Line shift from the phase error of an alternating phase-shifting mask

An alternating mask is a grating of opaque lines in which every second space is meant to delay the light by π. If the delay is π + δ instead, the dark lines of the image move sideways with defocus, neighbours in opposite directions. The seven problems below derive this shift from the diffraction orders of the mask and evaluate it for an ArF exposure.

Premises and conventions

Light. The field is scalar and monochromatic, with wavelength λ. The mask is lit coherently by one plane wave of unit intensity at normal incidence. The time factor is exp(−iωt), so a factor exp(iφ) with φ > 0 is a delay. The image space has refractive index 1.

Mask. The mask is thin: it multiplies the incident wave by a transmission t(x). All lengths are given at wafer scale, and the x axis is oriented so that a mask feature and its geometrical image have the same coordinate. Opaque lines are centred at x = 0, ±p, ±2p, …, where p is the printed pitch. Between them lie spaces of width w, with 0 < w < p, of two kinds:

A spaces, centred at x = p/2 + 2pj, with t = 1,
B spaces, centred at x = −p/2 + 2pj, with t = exp[i(π + δ)] = −exp(iδ).

Here j is any integer, so the period of the mask is 2p. The phase error δ is in radians, with |δ| < π/2.

Lens. The lens is free of aberrations. It passes with equal weight every order that lies inside its numerical aperture NA, with NA < 1, and blocks the others. The defocus z is measured from the plane of best focus and is positive in the direction in which the light travels.

Problem 1. The diffraction orders

Write t(x) = Σ aₘ exp(iπmx/p) and find the amplitudes of the orders m = 0, ±1 and ±2. Which of them vanish when δ = 0?

Solution. The amplitudes are the Fourier coefficients over one period,

aₘ = (1/(2p)) ∫ t(x) exp(−iπmx/p) dx, from x = −p to x = p.

A clear window of width w centred at X contributes (w/(2p)) Sₘ exp(−iπmX/p), where

Sₘ = sin(mq)/(mq), S₀ = 1, q = πw/(2p).

The period contains an A space at X = p/2 and a B space at X = −p/2. Adding the two with their transmissions gives

aₘ = (w/(2p)) Sₘ [exp(−iπm/2) − exp(iδ) exp(iπm/2)].

Now use 1 − exp(iδ) = −2i exp(iδ/2) sin(δ/2) and 1 + exp(iδ) = 2 exp(iδ/2) cos(δ/2). With the common factor K = (w/p) exp(iδ/2) and the abbreviation S = S₁ = sin(q)/q,

a₀ = −iK sin(δ/2),
a₊₁ = −iKS cos(δ/2), a₋₁ = +iKS cos(δ/2),    (1)
a₊₂ = a₋₂ = +iKS₂ sin(δ/2).

For δ = 0 the orders 0 and ±2 vanish, because the contributions of the two spaces cancel. A phase error brings them back with amplitudes of first order in δ, while the magnitude of the orders ±1 changes at second order. Since q lies between 0 and π/2, where sin(q)/q decreases, S lies between 2/π and 1.

Problem 2. The collected orders and their defocus phase

Find the range of NA for which the image is formed by the orders 0 and ±1 and no others. Then find the phase that the first orders acquire relative to the zero order over a defocus z.

Solution. Order m has the transverse wave number πm/p, and the total wave number is 2π/λ. It therefore travels at an angle θₘ to the axis with sin θₘ = mλ/(2p). The first orders are inside the aperture and the second orders outside it when

λ/(2p) < NA < λ/p.    (2)

By (1) the second orders are of the same order in δ as the zero order, so the upper bound in (2) is a premise of everything that follows, however small δ is.

Over a distance z a plane wave at angle θ gains the phase (2πz/λ) cos θ. The two first orders have the same cos θ₁. Relative to the zero order, both are multiplied by exp(−iψ_full), with

ψ_full = (2πz/λ)(1 − cos θ₁), cos θ₁ = √[1 − (λ/(2p))²].

The paraxial approximation replaces 1 − cos θ₁ by the first term of its expansion, (sin²θ₁)/2 = λ²/(8p²). The defocus phase then becomes

ψ = πλz/(4p²).    (3)

Because 1 − cos θ₁ = sin²θ₁/(1 + cos θ₁), the two phases are related by

ψ_full = 2ψ/(1 + cos θ₁).    (4)

We use ψ from here on. Problems 3 to 5 make no use of the way the phase depends on z, so their results also hold with ψ_full in its place.

Problem 3. The image intensity

Add the three collected orders and write the intensity as a constant plus a perfect square. Compare the intensities at the centres of the A and B spaces.

Solution. Dropping the propagation phase of the zero order, which is common to all terms, the field is

E = a₀ + exp(−iψ) [a₊₁ exp(iπx/p) + a₋₁ exp(−iπx/p)].

By (1) the two first orders have opposite amplitudes and combine into a sine. With u = sin(πx/p),

E = K [−i sin(δ/2) + 2S cos(δ/2) exp(−iψ) u].

Multiplying the bracket by exp(iψ) leaves its modulus unchanged and makes the second term real. In the first term, −i exp(iψ) = sin ψ − i cos ψ. The bracket then has the real part 2S cos(δ/2) u + sin(δ/2) sin ψ and the imaginary part −sin(δ/2) cos ψ. The intensity I = |E|² is (w/p)² times the sum of their squares:

I = I₀ (u − u₀)² + I_min,    (5)

where

I₀ = (2wS/p)² cos²(δ/2),
u₀ = −tan(δ/2) sin ψ/(2S),
I_min = (w/p)² sin²(δ/2) cos²ψ.

The zero order thus acts in two ways. Its part in quadrature with the first orders, proportional to cos ψ, adds the uniform background I_min. Its part in phase with them, proportional to sin ψ, changes the value of u at which the image is darkest. For δ = 0 both parts vanish, and I = (2wS/p)² sin²(πx/p) has period p and is independent of z.

At the centre of an A space u = 1, and at the centre of a B space u = −1. The intensities there differ by

I_A − I_B = −4I₀u₀ = 4(w/p)² S sin δ sin ψ.    (6)

The A spaces are the brighter ones when δ sin ψ is positive.

Problem 4. The shift of the dark lines

Take the position of a dark line to be that of its intensity minimum. Find the positions of the two lines that lie at x = 0 and x = p when δ = 0, and expand their shift for small δ.

Solution. Differentiating (5) gives

dI/dx = 2I₀ (u − u₀)(π/p) cos(πx/p).

The premises |δ| < π/2 and S > 2/π give |u₀| < π/4 < 1, so the equation u = u₀ has solutions. These are the minima, and the intensity there is I_min. The zeros of the cosine are the maxima, which stay at the centres of the spaces for every z.

The equation sin(πx/p) = u₀ has two solutions per mask period. The sine rises through x = 0 and falls through x = p, so the solutions are displaced in opposite directions:

x = −Δ and x = p + Δ,

Δ = (p/π) arcsin[tan(δ/2) sin ψ/(2S)].    (7)

For small δ insert tan(δ/2) = δ/2 + δ³/24 + … and arcsin y = y + y³/6 + …. The term of first order in δ is the line shift we are after:

Δ₁ = p δ sin ψ/(4πS),    (8)

with ψ = πλz/(4p²), S = sin(q)/q and q = πw/(2p).

Keeping the cubic terms shows how (7) departs from it:

Δ = Δ₁ [1 + δ²/12 + δ² sin²ψ/(96S²) + O(δ⁴)].    (9)

For Δ > 0 the line at x = 0 moves toward the B space at −p/2, and the line at x = p moves toward the B space at 3p/2. Each B space is therefore approached from both sides. Neighbouring minima are p + 2Δ apart across an A space and p − 2Δ apart across a B space. The mean pitch remains p, and the two distances differ by 4Δ.

Problem 5. The shift of a line defined by its edges

Model the resist by a fixed threshold: a printed line is a region where I < I_th. Let the threshold be such that the mask with δ = 0 prints lines of width L, with 0 < L < p. To first order in δ, find the displacement of the printed line and the widths of the printed spaces.

Solution. By (5) the edges lie where

u = u₀ ± h, h = √[(I_th − I_min)/I₀].

Both edges exist provided I_th > I_min and |u₀| + h < 1, which holds for sufficiently small δ. For the line near x = 0 they are at

x = (p/π) arcsin(u₀ ± h).

For δ = 0 the edges are at ±L/2. This gives h = sin(πL/(2p)) and fixes the threshold as

I_th = (2wS/p)² sin²(πL/(2p)).

Both I₀ and I_min are even in δ, so h has no term of first order in δ. At first order the edges move through u₀ alone, and (p/π)u₀ = −Δ₁. The derivative of the arcsine is the same at +h and at −h, namely 1/√(1 − h²) = 1/cos(πL/(2p)). Both edges therefore move by the same amount −Δ_c, where

Δ_c = Δ₁/cos(πL/(2p)).    (10)

The line keeps its width to first order, and its centre, taken midway between the edges, moves to −Δ_c. Since I(p − x) = I(x), the line near x = p is the mirror image of this one and moves to p + Δ_c.

Equation (8) thus gives the shift of the intensity minimum, and (10) that of the printed line. The printed line moves farther than the minimum, and the two shifts agree in the limit of a narrow line, L/p → 0.

The printed spaces have the widths W_A = p − L + 2Δ_c and W_B = p − L − 2Δ_c, so that

W_A − W_B = 4Δ_c = p δ sin ψ/[πS cos(πL/(2p))].    (11)

In any plane with sin ψ ≠ 0, this difference determines both the size and the sign of a small phase error.

Problem 6. The course through focus and the phase tolerance

Describe Δ₁ as a function of z. Then find the largest phase error for which the printed lines stay within a distance b of their nominal positions throughout the focus range −Z ≤ z ≤ Z.

Solution. By (3) and (8), Δ₁ is a sine function of z with period 8p²/λ. It vanishes at best focus and changes sign there, so the narrower space on one side of focus is the wider space on the other. Its slope at z = 0 is

dΔ₁/dz = δλ/(16pS).    (12)

The first extremum lies at ψ = π/2, where the defocus and the shift are

z_max = 2p²/λ, Δ_max = pδ/(4πS).    (13)

The background I_min follows the complementary course. It is largest at best focus, where the lines are not displaced, and it vanishes at z_max. At the nominal line centre x = 0 the two first orders cancel, and the intensity has the value (w/p)² sin²(δ/2) of the zero order at every z. At best focus this point is the minimum itself, and at z_max it lies on the flank of a displaced minimum of zero intensity.

For the tolerance take Z ≤ z_max. Then |sin ψ| grows with |z| over the whole range, and the largest shift occurs at z = ±Z. Requiring |Δ_c| ≤ b in (10) gives, to first order in δ,

|δ| ≤ 4πS b cos(πL/(2p))/[p sin(πλZ/(4p²))].    (14)

For Z > z_max the range contains the extremum, and the sine in (14) is replaced by 1.

Problem 7. An ArF exposure

A grating with printed pitch p = 260 nm and space width w = 100 nm has a phase error of +4°. It is imaged at the ArF wavelength, taken as λ = 193 nm, with a defocus z = +200 nm. For the model assume a numerical aperture of 0.7, a printed line width L = 130 nm and an allowed displacement b = 0.5 nm.

(a) Check that the orders 0 and ±1 form the image.
(b) Find the shift of the dark lines and follow it through focus.
(c) Find the changes caused by the small-δ and paraxial approximations.
(d) Find the shift of the printed lines and the phase tolerance for Z = 200 nm.

Solution.

(a) The bounds in (2) are λ/(2p) = 0.371 and λ/p = 0.742. The assumed aperture lies between them, so the first orders are collected and the second orders are blocked. The aperture does not enter (8), and any other value between these bounds gives the same shift.

(b) The ingredients of (8) are

δ = 0.0698 rad,
q = πw/(2p) = 0.604, S = 0.940,
ψ = 0.448 rad, sin ψ = 0.434.

They give

Δ₁ = p δ sin ψ/(4πS) = 0.666 nm.

The shift is positive, so every line moves toward its adjacent B space. Neighbouring minima are 261.33 nm apart across an A space and 258.67 nm apart across a B space. From (5), the peak intensities are I_A = 0.531 and I_B = 0.514 in units of the incident intensity, with the A space the brighter, as (6) requires.

By (12) the shift grows near best focus by 0.00344 nm per nanometre of defocus. At other focus settings the same formulas give:

z = −200 nm: Δ₁ = −0.666 nm, I_min = 1.46 × 10⁻⁴
z = 0: Δ₁ = 0, I_min = 1.80 × 10⁻⁴
z = 100 nm: Δ₁ = 0.342 nm, I_min = 1.71 × 10⁻⁴
z = 200 nm: Δ₁ = 0.666 nm, I_min = 1.46 × 10⁻⁴
z = 400 nm: Δ₁ = 1.20 nm, I_min = 7.02 × 10⁻⁵
z = 701 nm: Δ₁ = 1.54 nm, I_min = 0

The last row is the extremum (13).

(c) Equation (7), which is not expanded in δ, gives a shift larger than Δ₁ by 0.042 percent, in agreement with (9). For the paraxial step, cos θ₁ = 0.929, and (4) gives ψ_full = 0.465 rad. With this phase (8) yields 0.689 nm, which is 3.4 percent above the paraxial value. In this setting the paraxial step changes the result more than the expansion in δ does.

(d) We return to the paraxial phase. The assumed line width corresponds to a threshold I_th = 0.262 and to cos(πL/(2p)) = 0.707. Equation (10) gives Δ_c = 0.942 nm, and by (11) the printed A spaces are wider than the B spaces by 3.77 nm. Since Z is less than z_max, (14) applies and limits the phase error of the model to 2.1°, which the given mask exceeds.

The plot below follows the shifts (8) and (10) through focus for the phase error of 4°, with p = 260 nm, w = 100 nm, λ = 193 nm and L = 130 nm. Both change sign at best focus and have an extremum at z_max = 701 nm; using ψ_full in (8) moves this extremum to 675 nm without changing its height. The printed line moves 1.41 times as far as the intensity minimum and stays within b = 0.5 nm of its nominal position only for |z| up to 104 nm.

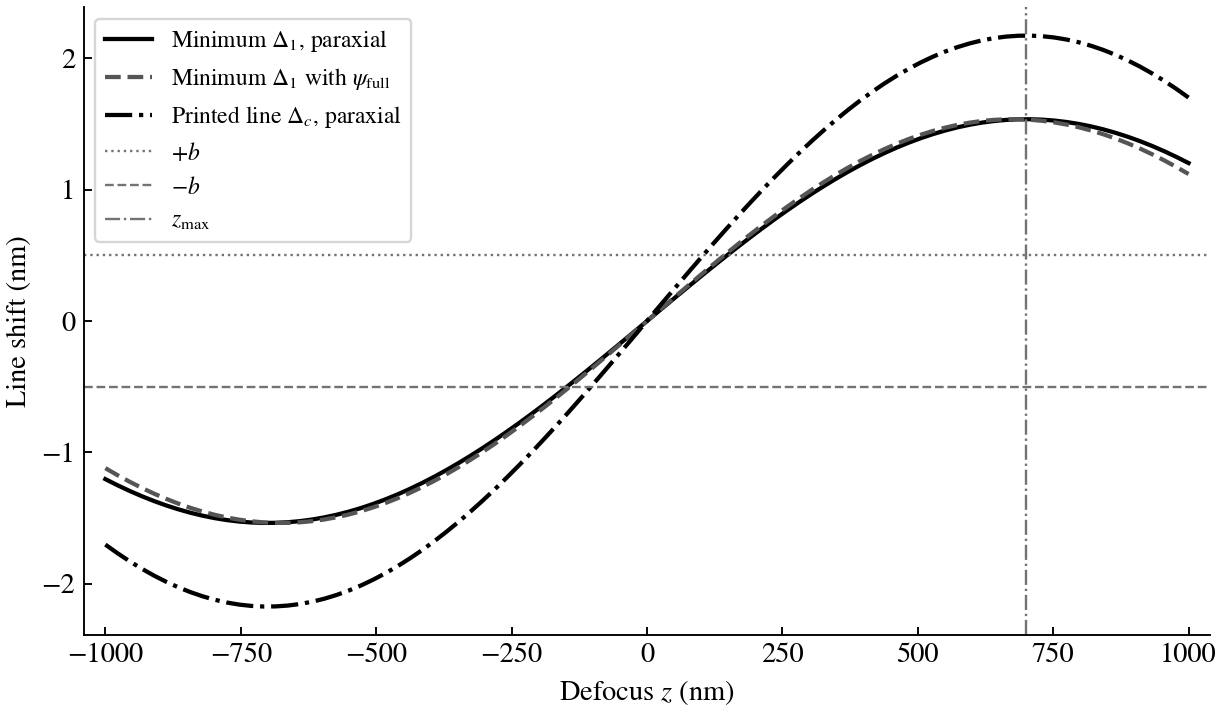

At 200 nm of defocus, the 4° phase error therefore moves adjacent intensity minima by 0.666 nm each in opposite directions, and it moves the model's 130 nm printed lines by 0.942 nm each, toward the spaces that carry the phase π + δ.